# Filled Coulomb shells: the cusp relation at every radius

I derive March's relation $d\rho/dr=-2Z\rho_s$ between the electron density $\rho$ of filled Coulomb shells and its s-state part $\rho_s$. From it and the radial functions I then obtain the monotonic fall of the density, its value at the nucleus and its limit for infinitely many shells.

## Premises and conventions

I use Hartree atomic units: lengths are in Bohr radii $a_0$, energies in hartrees and number densities in $a_0^{-3}$. A prime means $d/dr$. The results rest on two premises.

1. Each electron obeys the non-relativistic Schrödinger equation in the potential $-Z/r$ of a fixed point nucleus with $Z>0$. The electrons do not interact with one another, and the Hamiltonian has no spin-dependent term.
2. The state is the Slater determinant in which all spin orbitals with principal quantum number $n=1,\dots,N$ are occupied and all others are empty.

From the known solution of the Coulomb problem I take the classification of the bound states. The orbitals are $R_{nl}(r)Y_{lm}(\theta,\phi)$, with energy

$$E_n=-\frac{Z^2}{2n^2},\qquad l=0,\dots,n-1,\qquad m=-l,\dots,l,$$

and for each pair $(n,l)$ the regular radial function is unique up to a constant factor. I fix that factor by choosing $R_{nl}$ real, positive just outside the origin, and normalised by $\int_0^\infty R_{nl}^2\,r^2\,dr=1$. The spherical harmonics are normalised to one on the unit sphere. The other properties of the radial functions that I need are constructed below.

## Step 1. Reduction to a sum over radial functions

The density of a determinant of orthonormal spin orbitals is the sum of their squared moduli. The addition theorem of the spherical harmonics gives

$$\sum_{m=-l}^{l}|Y_{lm}|^2=\frac{2l+1}{4\pi},$$

so each filled subshell is spherically symmetric. With two spin states for each orbital, the density is

$$\rho(r)=\sum_{n=1}^{N}\rho_n(r),\qquad \rho_n(r)=\frac{1}{2\pi}\sum_{l=0}^{n-1}(2l+1)R_{nl}^2(r).\tag{1}$$

I define the s-state part as the sum of the terms with $l=0$, both spins included:

$$\rho_s(r)=\sum_{n=1}^{N}\rho_{n,s}(r),\qquad \rho_{n,s}(r)=\frac{R_{n0}^2(r)}{2\pi}.\tag{2}$$

Both are densities per unit volume, with no factor $4\pi r^2$ absorbed. Shell $n$ holds $2\sum_{l=0}^{n-1}(2l+1)=2n^2$ electrons, and the total number is

$$N_e=\sum_{n=1}^{N}2n^2=\frac{N(N+1)(2N+1)}{3}.$$

Since (1) and (2) are sums over shells, it suffices to prove the relation for one shell. My target is therefore

$$\frac{d}{dr}\sum_{l=0}^{n-1}(2l+1)R_{nl}^2=-2Z\,R_{n0}^2 .\tag{3}$$

In Steps 2 to 4 I hold $n$ fixed and write $R_l$ for $R_{nl}$.

## Step 2. Factorising the radial equation

The function $u_l=rR_l$ satisfies $H_lu_l=E_nu_l$, where

$$H_l=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac{Z}{r}.$$

To connect neighbouring values of $l$ at the same energy, I introduce for $l\ge1$

$$W_l=\frac{l}{r}-\frac{Z}{l},\qquad A_l=\frac{d}{dr}+W_l,\qquad A_l^\dagger=-\frac{d}{dr}+W_l .$$

Integration by parts shows that $\int_0^\infty v\,(A_lu)\,dr=\int_0^\infty (A_l^\dagger v)\,u\,dr$ for real functions whose product $uv$ vanishes at both ends and for which the integrals converge. Applying the two operators in succession to a function, I find by the product rule

$$A_l^\dagger A_l=-\frac{d^2}{dr^2}+W_l^2-W_l',\qquad A_lA_l^\dagger=-\frac{d^2}{dr^2}+W_l^2+W_l'.$$

Here $W_l'=-l/r^2$ and $W_l^2=l^2/r^2-2Z/r+Z^2/l^2$. The coefficient of $1/r^2$ is thus $l(l+1)$ in the first product and $l(l-1)$ in the second, while both contain the same Coulomb term $-2Z/r$. Comparison with $H_l$ gives

$$A_l^\dagger A_l=2H_l+\frac{Z^2}{l^2},\qquad A_lA_l^\dagger=2H_{l-1}+\frac{Z^2}{l^2}.\tag{4}$$

On an eigenfunction of the respective Hamiltonian with energy $E_n$, each right-hand side acts as multiplication by $c_l^2$, where

$$c_l=Z\sqrt{\frac{1}{l^2}-\frac{1}{n^2}}.\tag{5}$$

This constant is positive for $1\le l\le n-1$ and zero for $l=n$.

## Step 3. Constructing the shell

I start at the largest angular momentum, $l=n-1$. The first-order equation $A_n^\dagger u=0$ reads $u'/u=n/r-Z/n$, and its solution is proportional to $r^ne^{-Zr/n}$. By the second identity in (4), this function is an eigenfunction of $H_{n-1}$ with eigenvalue $-Z^2/2n^2$. It is regular and square integrable, so it is $u_{n-1}$ up to a factor. The integral

$$\int_0^\infty r^{2n}e^{-2Zr/n}\,dr=(2n)!\left(\frac{n}{2Z}\right)^{2n+1}$$

fixes the normalisation:

$$R_{n-1}=b_{n-1}\,r^{n-1}e^{-Zr/n},\qquad b_{n-1}^2=\frac{1}{(2n)!}\left(\frac{2Z}{n}\right)^{2n+1}.\tag{6}$$

I now descend in $l$ by induction. Suppose that, for some $l$ between $1$ and $n-1$, the normalised eigenfunction $u_l$ equals $r^{l+1}e^{-Zr/n}$ times a polynomial with constant term $b_l>0$. I set $v=A_lu_l/c_l$ and check three properties.

*Energy.* The first identity in (4) gives $A_l^\dagger v=c_lu_l$. Applying $A_l$ to this equation gives $A_lA_l^\dagger v=c_l^2v$. By the second identity in (4), this is $H_{l-1}v=E_nv$.

*Form.* On the leading power $r^{l+1}$, the derivative in $A_l$ produces $(l+1)r^l$ and the term $l/r$ produces $l\,r^l$. All other contributions carry higher powers of $r$. Hence $v$ equals $r^le^{-Zr/n}$ times a polynomial with the positive constant term

$$b_{l-1}=\frac{2l+1}{c_l}\,b_l.\tag{7}$$

*Norm.* The product $u_lv$ vanishes at the origin and at infinity, so I may integrate by parts:

$$\int_0^\infty v^2\,dr=\frac{1}{c_l}\int_0^\infty (A_l^\dagger v)\,u_l\,dr=\int_0^\infty u_l^2\,dr=1.$$

By uniqueness, $v=u_{l-1}$ with my sign convention, and the induction is complete. Every $R_l$ of the shell is therefore a polynomial times $e^{-Zr/n}$ and begins as $b_lr^l$.

The construction has given the pair $A_lu_l=c_lu_{l-1}$ and $A_l^\dagger u_{l-1}=c_lu_l$. I substitute $u=rR$, use $u'=r(R'+R/r)$ and divide by $r$:

$$R_l'+\left(\frac{l+1}{r}-\frac{Z}{l}\right)R_l=c_lR_{l-1},\tag{8}$$

$$-R_{l-1}'+\left(\frac{l-1}{r}-\frac{Z}{l}\right)R_{l-1}=c_lR_l.\tag{9}$$

For $l=n$ I define $R_l\equiv0$. Equation (8) then reads $0=0$, because $c_n=0$, and (9) becomes the equation $A_n^\dagger u_{n-1}=0$ from which I started. Both relations thus hold for $l=1,\dots,n$.

## Step 4. A telescoping sum

I multiply (8) by $R_l$ and (9) by $R_{l-1}$. Both right-hand sides become $c_lR_lR_{l-1}$, so the left-hand sides are equal. With $P_l=R_l^2$ and $R_lR_l'=P_l'/2$, this equality is

$$\frac12P_l'+\left(\frac{l+1}{r}-\frac{Z}{l}\right)P_l=-\frac12P_{l-1}'+\left(\frac{l-1}{r}-\frac{Z}{l}\right)P_{l-1}.$$

The constant $c_l$ has dropped out. I collect the derivatives on the left and multiply by $2l$:

$$l\,(P_l'+P_{l-1}')=2Z\,(P_l-P_{l-1})-\frac{2}{r}\Big[l(l+1)P_l-(l-1)l\,P_{l-1}\Big].\tag{10}$$

Next I sum (10) over $l=1,\dots,n$, treating its three parts in turn.

- On the left, a given $P_l'$ with $1\le l\le n-1$ occurs with weight $l$ in equation number $l$ and with weight $l+1$ in the following one, which makes $2l+1$. The term $P_0'$ occurs once, with weight $1$, and $P_n'$ is zero. The sum is $\sum_{l=0}^{n-1}(2l+1)P_l'$.
- The terms proportional to $Z$ telescope to $2Z(P_n-P_0)=-2ZP_0$.
- The square bracket is the difference of $l(l+1)P_l$ between two consecutive values of $l$. It telescopes to $n(n+1)P_n$ minus the value at $l=0$. The first vanishes because $P_n=0$, and the second because $l(l+1)=0$ there.

What remains is (3). Dividing it by $2\pi$ gives $\rho_n'=-2Z\rho_{n,s}$ for each shell, and summing over the occupied shells gives **March's relation**:

$$\boxed{\frac{d\rho}{dr}=-2Z\,\rho_s(r)}\tag{11}$$

The derivation holds at every $r>0$. Both sides are finite sums of polynomials times exponentials, so (11) extends by continuity to $r=0$, with the derivative taken from the right. In ordinary units the factor $2Z$ becomes $2Z/a_0$.

## Step 5. The cusp and the role of complete filling

Because $R_{nl}$ begins as $r^l$, the terms with $l\ge1$ vanish at the nucleus and $\rho_s(0)=\rho(0)$. At the origin, (11) therefore reduces to Kato's cusp condition,

$$\rho'(0)=-2Z\,\rho(0).\tag{12}$$

To see what premise 2 contributes away from the origin, I remove the six 2p electrons from the state with $N=2$. By (1) and (6) their density is $Z^5r^2e^{-Zr}/16\pi$. Removing them leaves $\rho_s$ unchanged and subtracts the derivative of this density from $\rho'$. For the configuration $1s^22s^2$ I thus obtain

$$\rho'+2Z\rho_s=-\frac{Z^5}{16\pi}\,r\,(2-Zr)\,e^{-Zr}.$$

The right-hand side vanishes at the origin, so (12) survives, but it is not identically zero. Filled subshells are therefore insufficient for (11), and I return to complete shells for the rest of these notes.

## Step 6. Monotonic decrease and integral forms

By (2), $\rho_s$ is a sum of squares. It contains the 1s term, which by (6) is $(2Z^3/\pi)e^{-2Zr}$ and is positive at every finite radius. Equation (11) then gives $\rho'<0$: **the density decreases strictly with $r$**, and its maximum is at the nucleus.

The same conclusion holds shell by shell. The slope $\rho_n'=-ZR_{n0}^2/\pi$ is negative except at the zeros of $R_{n0}$, which are finite in number because they are zeros of a polynomial. Each $\rho_n$ is thus strictly decreasing, with a horizontal tangent at each node of its s function.

Dividing (11) by $\rho$ expresses the logarithmic slope through the local s fraction:

$$-\frac{1}{2Z}\frac{d\ln\rho}{dr}=\frac{\rho_s}{\rho},\qquad 0<\frac{\rho_s}{\rho}\le1.$$

Since $\rho$ vanishes at infinity, I can also integrate (11) inward:

$$\rho(r)=2Z\int_r^\infty\rho_s(r_1)\,dr_1.\tag{13}$$

The $N$ radial s functions thus determine the density of all $N_e$ electrons.

For a check against the energy, I multiply (11) by $2\pi r^2$ and integrate over $r$. An integration by parts on the left has no boundary terms, and it gives

$$4\pi\int_0^\infty r\,\rho\,dr=Z\cdot4\pi\int_0^\infty r^2\rho_s\,dr=2NZ,$$

because there are $2N$ s electrons. The potential energy is $-Z$ times this integral, or $-2NZ^2$. The total energy is $\sum_{n=1}^N2n^2E_n=-NZ^2$. The potential energy is twice the total energy, as the virial theorem requires for bound states in a Coulomb potential.

## Step 7. The density at the nucleus

For each shell I need $R_{n0}(0)=b_0$. Iterating (7) from $l=n-1$ down to $l=1$ gives

$$b_0^2=b_{n-1}^2\prod_{l=1}^{n-1}\frac{(2l+1)^2}{c_l^2},$$

where an empty product equals one. The product of the odd numbers is

$$\prod_{l=1}^{n-1}(2l+1)=\frac{(2n)!}{2^n\,n!}.$$

From (5), $c_l^2=(Z/n)^2(n-l)(n+l)/l^2$. Over the same range of $l$, the factors $n-l$ multiply to $(n-1)!$, the factors $n+l$ to $(2n-1)!/n!$, and the factors $l^2$ to $[(n-1)!]^2$. Hence

$$\prod_{l=1}^{n-1}c_l^2=\left(\frac{Z}{n}\right)^{2n-2}\frac{(2n-1)!}{n!\,(n-1)!}.$$

I insert both products and the normalisation (6). The powers of $2$ leave a factor $2$, the powers of $Z/n$ leave $(Z/n)^3$, and the factorials leave a second factor $2$:

$$R_{n0}^2(0)=2\left(\frac{Z}{n}\right)^3\frac{(2n)!}{(2n-1)!}\,\frac{(n-1)!}{n!}=\frac{4Z^3}{n^3}.$$

By (1), shell $n$ contributes $\rho_n(0)=2Z^3/\pi n^3$, and the central density is

$$\boxed{\rho(0)=\frac{2Z^3}{\pi}\sum_{n=1}^{N}\frac{1}{n^3}}\tag{14}$$

## Step 8. Infinitely many shells

I now let $N$ grow at fixed $Z$, which premise 1 permits because the potential binds infinitely many shells and the electrons do not repel. The electron number diverges, but the sum in (14) converges to the value $\zeta(3)$ of the Riemann zeta function:

$$\rho_\infty(0)=\frac{2\zeta(3)}{\pi}\,Z^3.\tag{15}$$

Since $n^{-3}$ decreases, the omitted tail $\sum_{n>N}n^{-3}$ lies between the integrals of $y^{-3}$ from $N+1$ to infinity and from $N$ to infinity. These are $1/[2(N+1)^2]$ and $1/(2N^2)$, so the density of $N$ shells obeys

$$\frac{Z^3}{\pi(N+1)^2}<\rho_\infty(0)-\rho(0)<\frac{Z^3}{\pi N^2}.\tag{16}$$

The monotonic decrease of each shell carries this convergence to all radii. At every $r$,

$$0\le\rho_{n,s}(r)\le\rho_n(r)\le\rho_n(0)=\frac{2Z^3}{\pi n^3}.$$

By the Weierstrass test, the series for $\rho$ and for $\rho_s$ converge uniformly, and so does the series of derivatives $\rho_n'=-2Z\rho_{n,s}$. Termwise differentiation is therefore justified, and (11) holds for the limiting density too.

## Numerical illustration: a four-shell model of Bi²³⁺

I take $Z$ = 83 and $N$ = 4. The shells then hold 60 electrons, and the net charge is 23 elementary charges. All values below belong to the model of premises 1 and 2, with non-relativistic, non-interacting electrons around a point nucleus.

To write out the shells I use the variable $t=2Zr/n$ in shell $n$ and define polynomials $q_n$ and $Q_n$ by

$$\rho_{n,s}=\frac{2Z^3}{\pi n^3}\,e^{-t}q_n^2(t),\qquad \rho_n=\frac{2Z^3}{\pi n^3}\,e^{-t}Q_n(t),$$

with $q_n(0)=1$. Starting from (6), descending with (8) and adding the squares as in (1), I obtain them without using (11):

| $n$ | $q_n(t)$ | $Q_n(t)$ |
|---|---|---|
| 1 | $1$ | $1$ |
| 2 | $1-\frac{t}{2}$ | $1-t+\frac{t^2}{2}$ |
| 3 | $1-t+\frac{t^2}{6}$ | $1-2t+2t^2-\frac{2t^3}{3}+\frac{t^4}{12}$ |
| 4 | $1-\frac{3t}{2}+\frac{t^2}{2}-\frac{t^3}{24}$ | $1-3t+\frac{9t^2}{2}-\frac{17t^3}{6}+\frac{7t^4}{8}-\frac{t^5}{8}+\frac{t^6}{144}$ |

In this variable the relation for one shell reads $Q_n-dQ_n/dt=n\,q_n^2$, and each row satisfies it. Adding the four shells gives the next table, in which the slope is found by differentiating the full density directly. The three middle columns are in units of $a_0^{-3}$.

| $Zr/a_0$ | $r$ (pm) | $\rho$ | $-\rho'/2Z$ | $\rho_s$ | $\rho_s/\rho$ |
|---|---|---|---|---|---|
| 0 | 0 | 4.287 × 10⁵ | 4.287 × 10⁵ | 4.287 × 10⁵ | 1 |
| 1 | 0.638 | 6.134 × 10⁴ | 5.507 × 10⁴ | 5.507 × 10⁴ | 0.898 |
| 2 | 1.28 | 1.574 × 10⁴ | 6676 | 6676 | 0.424 |
| 5 | 3.19 | 4135 | 853.4 | 853.4 | 0.206 |
| 10 | 6.38 | 1182 | 109.1 | 109.1 | 0.0923 |
| 20 | 12.8 | 232.2 | 14.83 | 14.83 | 0.0639 |

The columns $-\rho'/2Z$ and $\rho_s$ agree at every listed radius, including the last three, where the s states supply less than half of the density.

Do the s states also fix the slope between the listed radii? The figure shows $\rho$, $\rho_s$ and $-\rho'/2Z$ on a logarithmic scale for $Z$ = 83 and $N$ = 4, and the last two curves coincide throughout, as (11) requires. All three meet at the nucleus, which is the cusp condition (12), while farther out $\rho_s$ falls well below $\rho$, to 6.4 % of it at $Zr/a_0$ = 20.

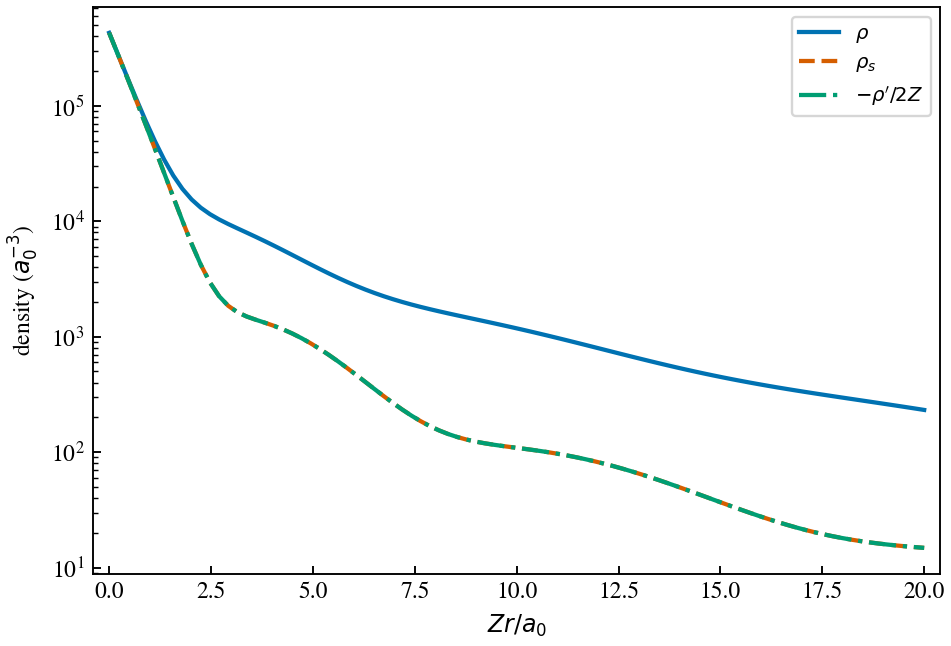

At the nucleus, the sum of $n^{-3}$ over the four shells is 1.1777, and (14) gives $\rho(0)$ = 4.287 × 10⁵ $a_0^{-3}$, or 2.893 × 10⁶ Å⁻³. Numerical integration of the s density in (13) gives the same value, 4.287 × 10⁵ $a_0^{-3}$. The first shell supplies 84.9 % of it, and the cusp slope (12) is −7.116 × 10⁷ $a_0^{-4}$.

The limit (15) for this nuclear charge is 4.376 × 10⁵ $a_0^{-3}$. It exceeds the four-shell value by 8880 $a_0^{-3}$, which lies between the bounds 7280 $a_0^{-3}$ and 1.14 × 10⁴ $a_0^{-3}$ of (16). The 60 electrons of the model thus give 98.0 % of the central density of infinitely many filled shells.